A rod cut from a cubic crystal along the unit vector $\mathbf n=(n_1,n_2,n_3)$ and pulled along its length stretches by an amount set by $1/E$, the reciprocal of Young's modulus. Referred to the cube axes, the pull is a mixture of normal stresses, proportional to $n_i^2$, and shear stresses, proportional to $n_in_j$. For small strains, their contributions add up to

$$\frac1E=\underbrace{S_{11}(1-2q)+2S_{12}\,q}_{\text{normal part}}+\underbrace{S_{44}\,q}_{\text{shear part}},\qquad q=n_1^2n_2^2+n_2^2n_3^2+n_3^2n_1^2 .$$

The compliances $S_{11}$ and $S_{12}$ follow from the stiffnesses $C_{11}$ and $C_{12}$ alone, while $S_{44}=1/C_{44}$. The figure applies this law to two model crystals with $C_{11}=170$ GPa and $C_{12}=120$ GPa. The yellow one has $C_{44}=75$ GPa. The magenta one has a quarter of that, so its shear part is four times as large; $S_{44}$ in the labels is the yellow crystal's value.

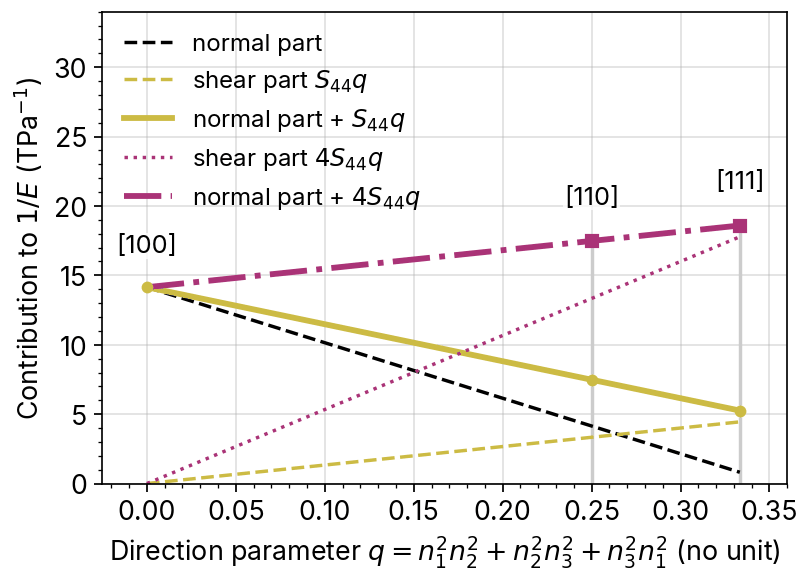

Direction enters only through $q$, and $1/E$ is linear in it. The two thick lines start from one point, because a pull along a cube axis produces no shear stress on the cube axes. From there they separate: the yellow crystal is stiffest along [111], the magenta one softest.

Follow the black dashed line, which belongs to both crystals, to its right-hand end. Almost nothing is left of the normal part. Along [111] the three normal stresses are equal, so they act as a hydrostatic tension, which these crystals resist strongly. Nearly all of the stretch along [111] is therefore shear, as the small gap between each thick line and its own shear part shows.

What value of $C_{44}$ would make $E$ the same in every direction? The shear part would have to rise exactly as fast as the normal part falls. Between [100] and [111] the black line drops by a little over 13 TPa⁻¹. Compare that with the height the yellow dashed line reaches over the same interval: it must be made three times as steep. The required stiffness is thus $75/3=25$ GPa. In general, the slopes cancel when $S_{44}=2(S_{11}-S_{12})$, or

$$C_{44}=\tfrac12\,(C_{11}-C_{12}),$$

which is the condition for an elastically isotropic solid. The two crystals drawn lie on either side of it.

The law also holds a less obvious symmetry. Consider all directions perpendicular to [111], for which $n_1+n_2+n_3=0$. Squaring this sum gives $n_1n_2+n_2n_3+n_3n_1=-\tfrac12$. Squaring again gives

$$\tfrac14=q+2n_1n_2n_3\,(n_1+n_2+n_3)=q .$$

Every direction in the (111) plane has the same $q$, and hence the same Young's modulus, however anisotropic the cubic crystal is. The grey vertical line marked [110] stands for this whole plane. Rods cut from a (111) slice at any angle within it stretch equally under the same axial stress, although a rod cut along the normal of the slice generally does not.

**Use it.** A third crystal has the same $C_{11}$ and $C_{12}$, but $C_{44}=37.5$ GPa. Find its Young's modulus along $[11\bar2]$ from the figure.

*Solution.* Since $1+1-2=0$, the direction lies in the (111) plane, and the place to read is the grey line at [110]. Halving $C_{44}$ doubles the yellow crystal's shear part. Add twice the height of the yellow dashed line to the height of the black dashed line there, and take the reciprocal. With 1 TPa = 1000 GPa, the result should be close to 93 GPa.